# When do carbon tubes improve a metal via fill?

**Model.** Metallic tubes of outer diameter $d=$ 1 nm sit in a model tungsten via fill with assumed resistivity $\rho_m=$ 200 Ω nm. Each tube fills the area $A=\pi d^2/4$, has length $L$ and an assumed mean free path $\lambda=$ 500 nm. Its sides are insulated, and its ends have ideal contacts that add no resistance beyond the quantum one. The matrix obeys Ohm's law down to the scale of $d$.

Two spin-degenerate channels, each with transmission $\lambda/(\lambda+L)$, give the low-bias Landauer resistance

$$R=\frac{h}{4e^2}\left(1+\frac{L}{\lambda}\right).$$

Here $e$ is the elementary charge and $h$ is Planck's constant. The effective tube conductivity $\sigma_t=L/(RA)$, compared with $\sigma_m=1/\rho_m$, is

$$\frac{\sigma_t}{\sigma_m}=\frac{g}{1/L+1/\lambda},\qquad g=\frac{4e^2\rho_m}{hA}.$$

## The aligned case

Let the tubes run parallel to the current from one electrode to the other and fill a volume fraction $f$. Tubes and matrix then conduct in parallel:

$$\sigma=(1-f)\sigma_m+f\sigma_t.$$

**Predict:** which inequality decides whether tubes help?

It is $\sigma_t>\sigma_m$, which means

$$\boxed{\frac1L<\frac{4e^2\rho_m}{hA}-\frac1\lambda}$$

If $\lambda\le hA/(4e^2\rho_m)$, the right side is not positive and no length helps. In the model this bound on $\lambda$ is 25.3 nm, and the critical length is 26.7 nm.

## A wrong attempt at the random case

**This attempt is wrong.** The tubes now point in random directions, isotropically distributed. They do not touch one another, and the via is large compared with $L$ in every direction.

1. Each tube has conductivity $\sigma_t$.
2. The tubes fill a fraction $f$, so $\sigma=(1-f)\sigma_m+f\sigma_t$.
3. Tubes therefore help when $\sigma_t>\sigma_m$, that is, for $L$ above 26.7 nm.

**Predict:** what happens if line 2 is applied to currents along $x$, $y$ and $z$ in turn?

## The symptom

The random fill is isotropic, so line 2 would have to hold along all three axes. The tubes would then contribute $f\sigma_t$ three times, a total of $3f\sigma_t$.

A tube with unit axis vector $\mathbf n$ conducts along $\mathbf n$ alone. Its conductivity tensor $\sigma_t\,\mathbf n\mathbf n^{T}$ has trace $\sigma_t$ in every orientation. In a uniform field the three contributions must therefore add up to $f\sigma_t$. Line 2 counts the tube current three times.

**The faulty line is line 2.** It gives every tube the full axial field, whatever its direction.

## The mended derivation

**Predict:** is it enough to replace $\sigma_t$ by $\sigma_t/3$?

To find out, follow the matrix current as well. Work to first order in $f$, so that each tube sees the applied mean field $E$. Take $L\gg d$, leave out field distortions near the ends, and let the ends take the potentials set by $E$.

The difference $\mathbf J-\sigma_m\mathbf E$ vanishes in the matrix. Averaging over the volume leaves the tube part:

$$\langle\mathbf J\rangle=\sigma_m\langle\mathbf E\rangle+f\,\langle\mathbf J_t-\sigma_m\mathbf E_t\rangle.$$

Here $\mathbf J_t$ is the current density in a tube, and $\mathbf E_t$ is the mean field across the tube volume, fixed by the matrix potential on its surface. Let $\theta$ be the angle between tube and applied field.

**Along the tube.** The field is $E\cos\theta$ and the current density is $\sigma_tE\cos\theta$. The contribution is $(\sigma_t-\sigma_m)E\cos\theta$.

**Across the tube.** The field component is $E_\perp=E\sin\theta$. With tube radius $a=d/2$, distance $r$ from the axis and azimuth $\varphi$ measured from this component, the potential outside the insulated side is

$$\phi=-E_\perp\left(r+\frac{a^2}{r}\right)\cos\varphi.$$

It satisfies Laplace's equation, and $\partial\phi/\partial r=0$ at $r=a$. On the surface $\phi=-2E_\perp a\cos\varphi$, so the mean transverse field is $2E_\perp$. No transverse current flows in the tube, and the contribution is $-2\sigma_mE_\perp$.

Project both parts on the applied field and average with $\langle\cos^2\theta\rangle=1/3$ and $\langle\sin^2\theta\rangle=2/3$:

$$\sigma-\sigma_m=f\left[\frac{\sigma_t-\sigma_m}{3}-\frac{4\sigma_m}{3}\right]=\frac f3\,(\sigma_t-5\sigma_m).$$

So replacing $\sigma_t$ by $\sigma_t/3$ is not enough: the insulated sides also obstruct the matrix current. Random tubes help when $\sigma_t>5\sigma_m$:

$$\boxed{\frac1L<\frac{4e^2\rho_m}{5hA}-\frac1\lambda}$$

No length helps if $\lambda\le 5hA/(4e^2\rho_m)$, which is 127 nm in the model.

## The size of the error

| Random fill | Critical length (nm) |
|---|---|
| Wrong attempt | 26.7 |
| Mended derivation | 170 |

The correct critical length is 6.36 times the wrong one.

**Predict:** do tubes of length 60 nm raise or lower the conductivity of the random fill?

Their ratio $\sigma_t/\sigma_m$ is 2.11, which lies between 1 and 5. The initial slope of $\sigma/\sigma_m$ against $f$ is 1.11 in the wrong attempt and −0.962 in the mended derivation. The slip turns a loss of conductivity into a gain.

The mended curve crosses zero at a much longer tube length than the wrong one, and between the two crossings the predictions have opposite signs. Plotted is the initial slope of $\sigma/\sigma_m$ against $f$ for the random fill as a function of $L$, with $d=$ 1 nm, $\rho_m=$ 200 Ω nm and $\lambda=$ 500 nm held fixed.

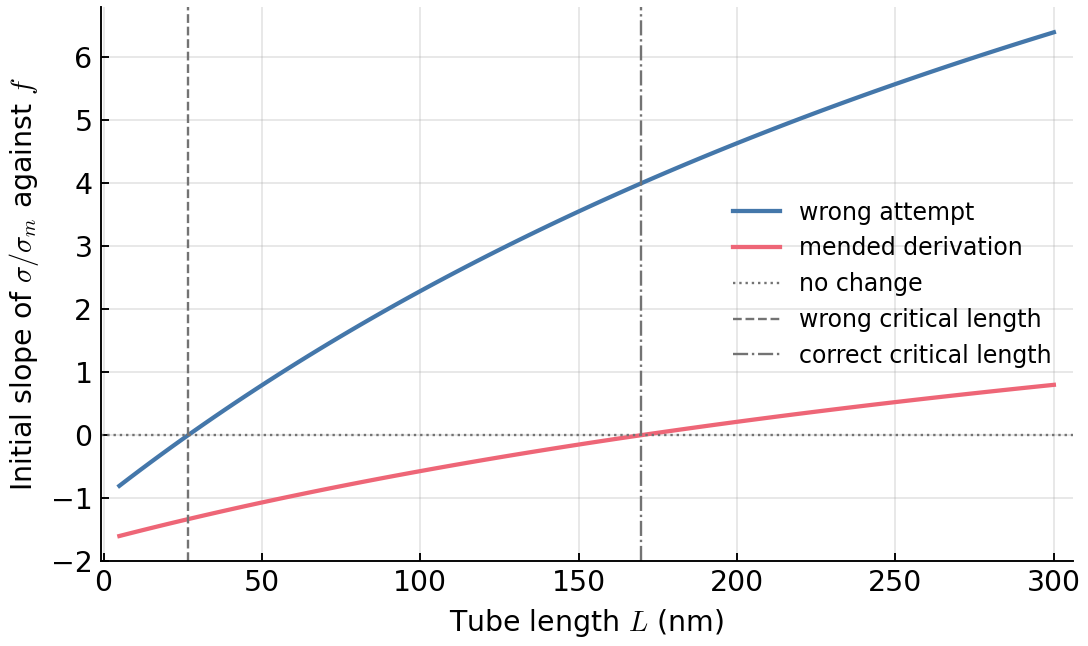

